\section*{Premises and conventions}

I derive the density response of an electron gas whose collisions conserve both particle number and momentum. From it I extract the nonlocal parameter $\beta^2$, the width of the bulk plasmon, and the shift and width of the dipole mode of a metal sphere. For the bulk I use four premises.

\begin{enumerate}
\item[(i)] The electrons have charge $-e$, mass $m$, energies $E_{\mathbf k}=\tfrac12\hbar^2k^2/m$ and mean density $n$, and they move in a uniform, unpolarizable, neutralizing background. The temperature is zero, so the occupation $f_{\mathbf k}$ is 1 for $k<k_F$ and 0 above. I write $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$.
\item[(ii)] The interaction enters through the self-consistent electrostatic potential and through a collision term. I include no exchange-correlation potential.
\item[(iii)] Collisions relax the one-particle density matrix towards a local equilibrium at a single constant rate $\gamma>0$.
\item[(iv)] Perturbations are treated to first order and vary as $e^{iqz-i\omega t}$, with $q>0$.
\end{enumerate}

Let $V$ be the total potential energy of an electron, external plus induced, and $\delta n$ the induced density. In SI units the response function, the dielectric function and the plasma frequency are
\begin{equation}\label{eq:def}
\chi=\frac{\delta n}{V},\qquad
\epsilon=1-\frac{e^2}{\epsilon_0q^2}\,\chi,\qquad
\omega_p^2=\frac{ne^2}{\epsilon_0m}.
\end{equation}
A damped mode has $\mathrm{Im}\,\omega<0$, and I define its full width $\Gamma$ by $\mathrm{Im}\,\omega=-\Gamma/2$. I abbreviate $\tilde\omega=\omega+i\gamma$ and $\int_{\mathbf k}=2\int d^3k/(2\pi)^3$, which includes the sum over spin.

\section*{The kinetic equation}

With $H_0=\tfrac12p^2/m$, premises (ii) and (iii) give
\begin{equation}\label{eq:liouville}
\frac{\partial\rho}{\partial t}=\frac{1}{i\hbar}[H_0+V,\rho]-\gamma\,(\rho-\rho^{\rm le}).
\end{equation}
I specify the local equilibrium by a shift $\delta\mu$ of the chemical potential and a drift velocity $u$ along $z$, both varying in space and time as in (iv):
\begin{equation}\label{eq:le}
\rho^{\rm le}=f\!\left(H_0-\delta\mu-\tfrac12(p_zu+up_z)\right).
\end{equation}
Here $f(E)$ is the Fermi step at $E_F$. For uniform $u$, completing the square shows that the last term displaces the Fermi sphere by the momentum $mu$, to first order in $u$.

I take matrix elements between the plane waves $\mathbf k+\mathbf q/2$ on the left and $\mathbf k-\mathbf q/2$ on the right, and call the element of $\rho$ between them $\delta\rho_{\mathbf k}$. The two energies differ by $\hbar qv$, where $v=\hbar k_z/m$. I define the weight
\begin{equation}\label{eq:F}
F_{\mathbf k}=\frac{f_{\mathbf k-\mathbf q/2}-f_{\mathbf k+\mathbf q/2}}{\hbar qv},
\end{equation}
which is even in $k_z$ because numerator and denominator are both odd.

In first-order perturbation theory, adding an operator $W$ to $H_0$ gives $f(H_0+W)$ an off-diagonal element equal to that of $W$ times the difference quotient of $f$, which is $-F_{\mathbf k}$. The symmetrized product in \eqref{eq:le} has the element $\hbar k_zu=mvu$. Hence
\begin{equation}\label{eq:rhole}
\delta\rho^{\rm le}_{\mathbf k}=F_{\mathbf k}\,(\delta\mu+mvu).
\end{equation}
The linearized commutator in \eqref{eq:liouville} has the element $\hbar qv\,(\delta\rho_{\mathbf k}+F_{\mathbf k}V)$. Multiplying \eqref{eq:liouville} by $i$ and collecting the terms in $\delta\rho_{\mathbf k}$, I obtain
\begin{equation}\label{eq:kin}
(\tilde\omega-qv)\,\delta\rho_{\mathbf k}=F_{\mathbf k}\left[qvV+i\gamma\,(\delta\mu+mvu)\right].
\end{equation}
The induced density is $\delta n=\int_{\mathbf k}\delta\rho_{\mathbf k}$, the particle current is $j=\int_{\mathbf k}v\,\delta\rho_{\mathbf k}$, and the momentum density is $mj$.

\section*{Moments of the weight}

I write $\langle A\rangle=\int_{\mathbf k}F_{\mathbf k}A$ and $N_q=\langle1\rangle$. Odd powers of $v$ average to zero. For the even powers I shift the integration variable by $\pm\mathbf q/2$ in the two terms of \eqref{eq:F}:
\begin{equation}\label{eq:m2}
\langle v^2\rangle=\frac{1}{mq}\int_{\mathbf k}f_{\mathbf k}\left[\left(k_z+\frac q2\right)-\left(k_z-\frac q2\right)\right]=\frac nm,
\end{equation}
\begin{equation}\label{eq:m4}
\langle v^4\rangle=\frac{\hbar^2}{m^3q}\int_{\mathbf k}f_{\mathbf k}\left(3k_z^2q+\frac{q^3}{4}\right)
=\frac nm\left(\frac35v_F^2+\frac{\hbar^2q^2}{4m^2}\right).
\end{equation}
The last step uses the mean value $k_F^2/5$ of $k_z^2$ over the Fermi sphere.

Setting $\gamma=0$ in \eqref{eq:kin} gives the Lindhard function. For a frequency $\zeta$ in the upper half plane, and in the static limit, it is
\begin{equation}\label{eq:lind}
\chi_0(q,\zeta)=\left\langle\frac{qv}{\zeta-qv}\right\rangle,\qquad \chi_0(q,0)=-N_q .
\end{equation}
Let $X=\chi_0(q,\tilde\omega)$. The definition and the identity $\tilde\omega/(\tilde\omega-qv)=1+qv/(\tilde\omega-qv)$ give the two averages that I need:
\begin{equation}\label{eq:aux}
\left\langle\frac{v}{\tilde\omega-qv}\right\rangle=\frac Xq,\qquad
\left\langle\frac{1}{\tilde\omega-qv}\right\rangle=\frac{N_q+X}{\tilde\omega}.
\end{equation}

\section*{Imposing the conservation laws}

By \eqref{eq:rhole} and \eqref{eq:m2}, the local equilibrium carries the density perturbation $N_q\,\delta\mu$ and the current $nu$. Collisions therefore change the density at the rate $-\gamma(\delta n-N_q\delta\mu)$ and the momentum density at the rate $-\gamma m(j-nu)$. Number conservation requires the first rate to vanish, and momentum conservation the second. Mermin's model imposes the first condition and sets $u=0$. To treat both models together I write
\begin{equation}\label{eq:constraints}
\delta\mu=\frac{\delta n}{N_q},\qquad u=\eta\,\frac jn,
\end{equation}
with $\eta=1$ for momentum-conserving collisions and $\eta=0$ for Mermin's. Momentum then relaxes at the rate $(1-\eta)\gamma$.

Integrating \eqref{eq:kin} over $\mathbf k$ gives $\tilde\omega\,\delta n-qj=i\gamma N_q\delta\mu$. With the first condition in \eqref{eq:constraints} this becomes the continuity equation $\omega\,\delta n=qj$, so that
\begin{equation}\label{eq:u}
u=\eta\,\frac{\omega\,\delta n}{nq}.
\end{equation}

Next I divide \eqref{eq:kin} by $\tilde\omega-qv$ and integrate over $\mathbf k$, using \eqref{eq:aux}:
\begin{equation}
\delta n=XV+i\gamma\left[\frac{N_q+X}{\tilde\omega}\,\delta\mu+\frac{mX}{q}\,u\right].
\end{equation}
Both $\delta\mu$ and $u$ are proportional to $\delta n$. I insert \eqref{eq:constraints} and \eqref{eq:u} and divide by $X\,\delta n$:
\begin{equation}\label{eq:general}
\frac1\chi=\frac1X\left(1-\frac{i\gamma}{\tilde\omega}\right)-\frac{i\gamma}{\tilde\omega N_q}-\eta\,\frac{i\gamma\omega m}{nq^2}.
\end{equation}
Since $1-i\gamma/\tilde\omega=\omega/\tilde\omega$, the case $\eta=0$ is Mermin's function,
\begin{equation}\label{eq:mermin}
\frac{1}{\chi_M}=\frac{\omega}{\omega+i\gamma}\,\frac{1}{\chi_0(q,\omega+i\gamma)}+\frac{i\gamma}{\omega+i\gamma}\,\frac{1}{\chi_0(q,0)},
\end{equation}
and the case $\eta=1$ is its momentum-conserving extension,
\begin{equation}\label{eq:main}
\boxed{\;\frac1\chi=\frac{1}{\chi_M}-\frac{i\gamma\omega m}{nq^2}\;}
\end{equation}
I have made no expansion in $q$ or $\gamma$ so far. The added term vanishes at $\omega=0$, where both models give the static Lindhard function. For $\gamma\to0$ both reduce to $\chi_0(q,\omega)$.

\section*{Long wavelengths and the nonlocal parameter}

The weight $F_{\mathbf k}$ vanishes for $|v|>v_F+\tfrac12\hbar q/m$. The geometric series of \eqref{eq:lind} in $qv/\tilde\omega$ therefore converges when $q(v_F+\tfrac12\hbar q/m)<|\tilde\omega|$. I now take $q\ll k_F$ and $qv_F\ll|\tilde\omega|$. With \eqref{eq:m2} and \eqref{eq:m4},
\begin{equation}
X=\frac{nq^2}{m\tilde\omega^2}\left[1+\frac35\frac{q^2v_F^2}{\tilde\omega^2}+O(q^4)\right],
\end{equation}
where the term in $\hbar^2$ of \eqref{eq:m4} is part of the remainder. Inverting the series gives
\begin{equation}\label{eq:invX}
\frac{nq^2}{mX}=\tilde\omega^2-\frac35q^2v_F^2+O(q^4).
\end{equation}
For the static term I use the zero-temperature Lindhard formula, with $s=q/2k_F$:
\begin{equation}\label{eq:Nq}
N_q=N_0\left[\frac12+\frac{1-s^2}{4s}\ln\left|\frac{1+s}{1-s}\right|\right]=N_0\left[1+O(s^2)\right],
\qquad N_0=\frac{3n}{mv_F^2}.
\end{equation}
Multiplying \eqref{eq:general} by $nq^2/m$ and inserting \eqref{eq:invX} and \eqref{eq:Nq}, I find
\begin{equation}
\frac{nq^2}{m\chi}=\omega\tilde\omega-\frac35\frac{\omega}{\tilde\omega}\,q^2v_F^2-\frac13\frac{i\gamma}{\tilde\omega}\,q^2v_F^2-i\eta\gamma\omega+O(q^4).
\end{equation}
I define the nonlocal parameter $\beta^2$ as the coefficient of $-q^2$ in this expression. Then
\begin{equation}\label{eq:hydro}
\frac{nq^2}{m\chi}=\Omega^2-\beta^2q^2+O(q^4),\qquad \Omega^2=\omega^2+i(1-\eta)\gamma\omega,
\end{equation}
\begin{equation}\label{eq:beta}
\boxed{\;\beta^2(\omega)=v_F^2\,\frac{\tfrac35\omega+\tfrac13i\gamma}{\omega+i\gamma}\;}
\end{equation}
The parameter $\beta^2$ is the same function of $\omega$ in both models, because the added term in \eqref{eq:main} contributes to \eqref{eq:hydro} at order $q^0$. There it cancels the friction term $i\gamma\omega$.

To separate the static and the relaxing parts, I rewrite \eqref{eq:beta} and take its imaginary part at real $\omega$:
\begin{equation}\label{eq:split}
\beta^2=\frac{v_F^2}{3}+\frac{4v_F^2}{15}\,\frac{\omega}{\omega+i\gamma},\qquad
\mathrm{Im}\,\beta^2=-\frac{4v_F^2}{15}\,\frac{\gamma\omega}{\omega^2+\gamma^2}.
\end{equation}
The first term equals $(n/m)\,dE_F/dn$, the squared sound speed that follows from the static compressibility. For $\omega\gg\gamma$ the second term tends to a real constant, so the gas responds elastically with $\beta^2\to3v_F^2/5$. For $\omega\ll\gamma$ it tends to $-4i\omega v_F^2/15\gamma$. In the linearized Navier--Stokes equation with kinematic shear viscosity $\nu$ and no bulk viscosity, the corresponding term is $-\tfrac43i\omega\nu$, so for $\eta=1$, where \eqref{eq:hydro} has no friction term, the low-frequency response is that of a fluid with $\nu=v_F^2/5\gamma$.

The separation \eqref{eq:split} into a static and a relaxing part is illustrated in the figure, where I plot $\mathrm{Re}\,\beta^2$ and $-\mathrm{Im}\,\beta^2$ in units of $v_F^2$ against real $\omega/\gamma$; the curves are the same for both collision models. The real part rises from the static value $v_F^2/3$ to the elastic value $3v_F^2/5$ and is halfway between them at $\omega=\gamma$. The dissipative part $-\mathrm{Im}\,\beta^2$ has its maximum $2v_F^2/15$ at that frequency, and it vanishes as $\omega/\gamma$ on the viscous side and as $\gamma/\omega$ on the elastic side.

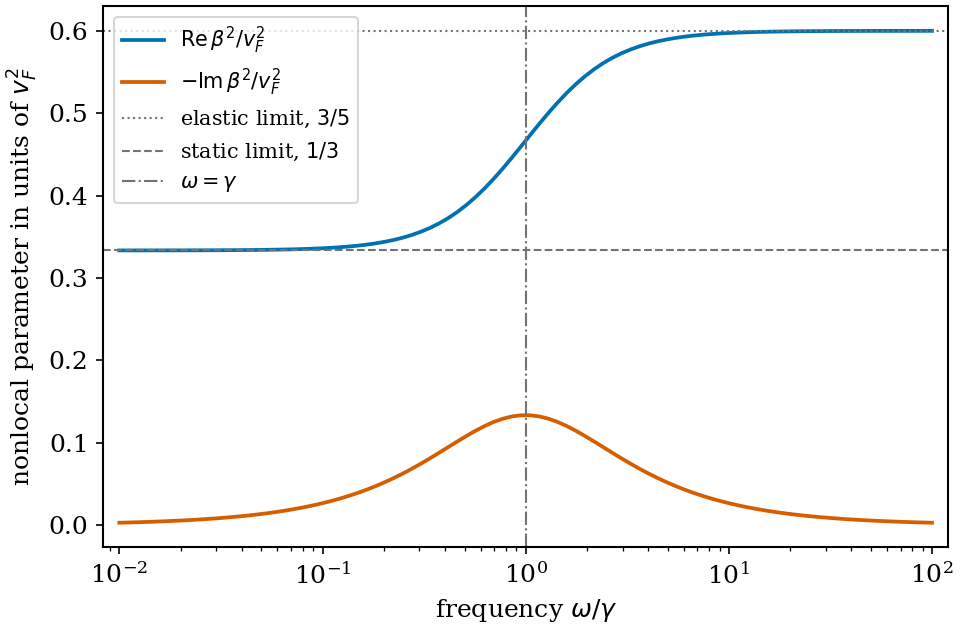

\section*{The bulk plasmon}

By \eqref{eq:def}, the condition $\epsilon=0$ is equivalent to $nq^2/m\chi=\omega_p^2$. With \eqref{eq:hydro} it reads
\begin{equation}\label{eq:disp}
\omega^2+i(1-\eta)\gamma\omega=\omega_p^2+\beta^2(\omega)\,q^2+O(q^4).
\end{equation}
At $q=0$, Mermin's model has the root $\omega=(\omega_p^2-\gamma^2/4)^{1/2}-i\gamma/2$, whose width is $\gamma$ for $\gamma<2\omega_p$. The momentum-conserving model has the undamped root $\omega=\omega_p$.

For $\eta=1$ and $qv_F\ll\omega_p$ I expand about that root. Replacing $\omega$ by $\omega_p$ inside $\beta^2$ changes \eqref{eq:disp} at order $q^4$, so
\begin{equation}
\omega=\omega_p+\frac{\beta^2(\omega_p)\,q^2}{2\omega_p}+O(q^4).
\end{equation}
The imaginary part in \eqref{eq:split} then gives the width to order $q^2$:
\begin{equation}\label{eq:width}
\Gamma=\frac{4}{15}\,\frac{\gamma\,q^2v_F^2}{\omega_p^2+\gamma^2}
\;\simeq\;\frac{4}{15}\,\gamma\left(\frac{qv_F}{\omega_p}\right)^2\quad(\gamma\ll\omega_p).
\end{equation}
Since $\Gamma/2<\gamma$ here, $\tilde\omega$ lies in the upper half plane at the root, as \eqref{eq:lind} requires.

\section*{The dipole mode of a sphere}

A finite body needs two further premises.

\begin{enumerate}
\item[(v)] The background and the equilibrium density are uniform inside a sphere of radius $R$ and zero outside. The surroundings are vacuum, and the fields are electrostatic.
\item[(vi)] Inside, the stress is a scalar pressure perturbation $m\beta^2\delta n$, with $\beta^2$ from \eqref{eq:beta} and with no higher gradients. The radial current vanishes at $r=R$.
\end{enumerate}

For a free oscillation the equations of motion, continuity and Poisson are then
\begin{equation}\label{eq:fluid}
\begin{aligned}
\left[-i\omega+(1-\eta)\gamma\right]m\,\mathbf j&=-n\nabla V-m\beta^2\nabla\delta n,\\
\nabla\cdot\mathbf j&=i\omega\,\delta n,\qquad \nabla^2V=-\frac{e^2}{\epsilon_0}\,\delta n .
\end{aligned}
\end{equation}
For a plane wave the first two reproduce \eqref{eq:hydro} without its remainder. Taking the divergence of the first and inserting the other two, I get
\begin{equation}\label{eq:kappa}
\nabla^2\delta n=\kappa^2\delta n,\qquad \kappa^2=\frac{\omega_p^2-\Omega^2}{\beta^2},
\end{equation}
and I choose $\mathrm{Re}\,\kappa>0$.

The dipolar solution regular at the origin is $\delta n=A\,i_1(\kappa r)\cos\theta$. The modified spherical Bessel functions are $i_0(x)=\sinh x/x$ and $i_1=i_0'$, and they obey $xi_1'+2i_1=xi_0$. With $a=e^2A/\epsilon_0\kappa^2$, Poisson's equation is solved by
\begin{equation}
V_{\rm in}=\left[Br-a\,i_1(\kappa r)\right]\cos\theta,\qquad V_{\rm out}=\frac{C}{r^2}\cos\theta .
\end{equation}
No current reaches the surface, so no sheet of charge forms, and $V$ and $\partial_rV$ are continuous. The outer solution obeys $\partial_r(r^{2}\,V)=0$, which the inner one must therefore satisfy at $r=R$. With $x=\kappa R$ this gives
\begin{equation}\label{eq:bc1}
3BR=a\,x\,i_0(x).
\end{equation}
The condition $j_r=0$ means $n\,\partial_rV+m\beta^2\partial_r\delta n=0$ at $r=R$. By \eqref{eq:kappa}, $m\beta^2A=na\,(1-\Omega^2/\omega_p^2)$, so
\begin{equation}\label{eq:bc2}
BR=a\,\frac{\Omega^2}{\omega_p^2}\,x\,i_1'(x).
\end{equation}
Equations \eqref{eq:bc1} and \eqref{eq:bc2} are compatible when $3\Omega^2i_1'=\omega_p^2i_0$. Using $i_1'=i_0-2i_1/x$ and $i_1/i_0=\coth x-1/x$, I arrive at the mode condition
\begin{equation}\label{eq:mode}
\frac{\omega_p^2}{3\Omega^2}=1-\frac2x\left(\coth x-\frac1x\right).
\end{equation}

For $R\to\infty$ this gives $\Omega=\omega_1\equiv\omega_p/\sqrt3$, so the mode is undamped for $\eta=1$ and has the width $\gamma$ for $\eta=0$ and $\gamma<2\omega_1$. For $\eta=1$ and $\mathrm{Re}\,x\gg1$, I expand \eqref{eq:mode} to get $\omega=\omega_1[1+1/x+O(x^{-2})]$. At leading order $\kappa=\sqrt2\,\omega_1/\beta(\omega_1)$, with $\mathrm{Re}\,\beta>0$, and hence
\begin{equation}\label{eq:shift}
\omega=\omega_1+\frac{\beta(\omega_1)}{\sqrt2\,R}+O(R^{-2}).
\end{equation}
To first order in $\gamma/\omega_1$, the square root of \eqref{eq:beta} is $\beta=\sqrt{3/5}\,v_F\,(1-2i\gamma/9\omega_1)$. The shift $\Delta=\mathrm{Re}\,\omega-\omega_1$ and the width are then
\begin{equation}\label{eq:first}
\Delta=\sqrt{\frac{3}{10}}\,\frac{v_F}{R},\qquad \Gamma=\frac49\,\gamma\,\frac{\Delta}{\omega_1}.
\end{equation}
The shift is towards higher frequency, and both quantities fall as $1/R$. In the same limit the induced charge occupies a surface layer with $\kappa v_F/\omega_1=\sqrt{10/3}$. This ratio exceeds one, so the long-wavelength expansion does not cover the layer, and \eqref{eq:mode}--\eqref{eq:first} rest on (vi) as an independent premise.

\section*{Numerical illustration}

As a model of a sodium nanosphere I take a jellium sphere of radius $R=$ 2 nm. I assume the free-electron mass, a density parameter $r_s=$ 4, defined by $n=3/(4\pi r_s^3a_0^3)$ with $a_0$ the Bohr radius, and a collision rate given by $\hbar\gamma=$ 0.1 eV. The results belong to this model.

The density is 25.2 nm$^{-3}$, and $k_F=(3\pi^2n)^{1/3}$ gives $\hbar v_F=$ 0.691 eV\,nm. The plasma energy is $\hbar\omega_p=$ 5.89 eV, and the local dipole energy is $\hbar\omega_1=$ 3.40 eV. The small parameters of \eqref{eq:first} are $\gamma/\omega_1=$ 0.0294 and $1/|x|=$ 0.057, with $x$ taken at the momentum-conserving root found below.

I solve \eqref{eq:mode} for the complex frequency by iteration: I evaluate $x$ from \eqref{eq:beta} and \eqref{eq:kappa} at the current $\omega$, obtain $\Omega^2$ from \eqref{eq:mode}, and solve the definition of $\Omega^2$ in \eqref{eq:hydro} for the next $\omega$. At the momentum-conserving root $\mathrm{Re}\,x=$ 17.4.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\hbar\Delta$ (meV) & $\hbar\Gamma$ (meV)\\
\hline
Momentum conserved, first order, \eqref{eq:first} & 189 & 2.47\\
Momentum conserved, root of \eqref{eq:mode} & 200 & 2.62\\
Mermin, root of \eqref{eq:mode} & 200 & 103\\
\hline
\end{tabular}
\end{center}

The first-order formulas reproduce the shift and width of the momentum-conserving root to within a tenth. The two collision models give the same shift to within one per cent, and their widths differ by $\hbar\gamma$ to the same accuracy. With momentum conserved, the dipole resonance of the model sphere lies at 3.60 eV, and its width, which comes from the imaginary part of $\beta^2$, is the fraction 0.026 of $\hbar\gamma$.